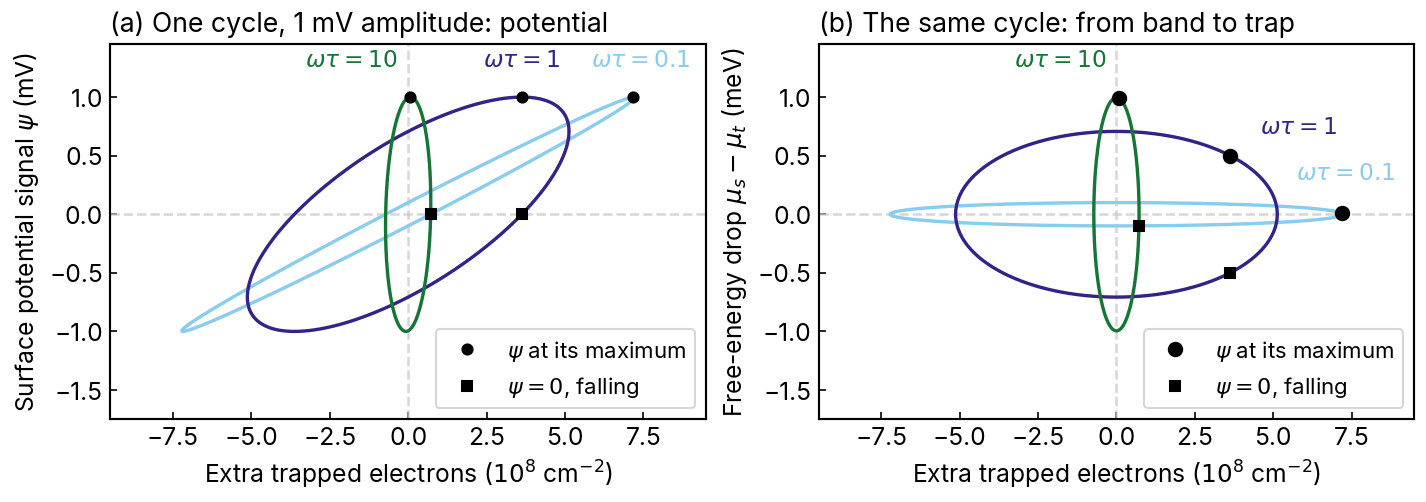

# One electron through a trap at the silicon–oxide interface

The model is a single trap level on n-type silicon, a quarter full at 300 K, in the small-signal limit. Its occupation relaxes with time $\tau$ while the surface potential $\psi$ oscillates at angular frequency $\omega$. Positive $\psi$ lowers the electron's energy at the interface.

1. **The loops run clockwise.** Each passes its circle first, then, a quarter cycle later, its square. On the dark blue loop in (a), trapping continues after $\psi$ has peaked. Panel (b) shows why: net capture lasts as long as the free energy in the band, $\mu_s$, exceeds that in the traps, $\mu_t$. Filling stops where the loop crosses zero on the right.

2. **The dark blue square lies directly below the circle.** Follow the electron that brings the trapped count to this value. It enters at the circle, and the count loses it again at the square. (Electrons are exchanged all the time; this one stands for a unit of the net count.) Between the two marks $\psi$ falls by 1 mV, so the trapped electron is lifted by 1 meV.

3. **In (b), the same two marks lie on opposite sides of zero.** The electron goes down in free energy on entering and again on leaving, because the order of band and trap has reversed. Read the two drops and add their sizes: the sum is the 1 meV of lift, now released as heat.

4. **Every vertical chord has the same length in both panels.** From (a) to (b), only a term fixed by the trapped count is subtracted, and it is the same on entry and exit. The loops therefore keep their areas, and each area is the heat per cycle and unit interface area.

5. **In (b), light blue and green trade width for height.** Slow driving moves many electrons through a small drop; fast driving moves few through a large one. Multiply the half-axes: these two loops enclose equal areas, and dark blue encloses about five times as much.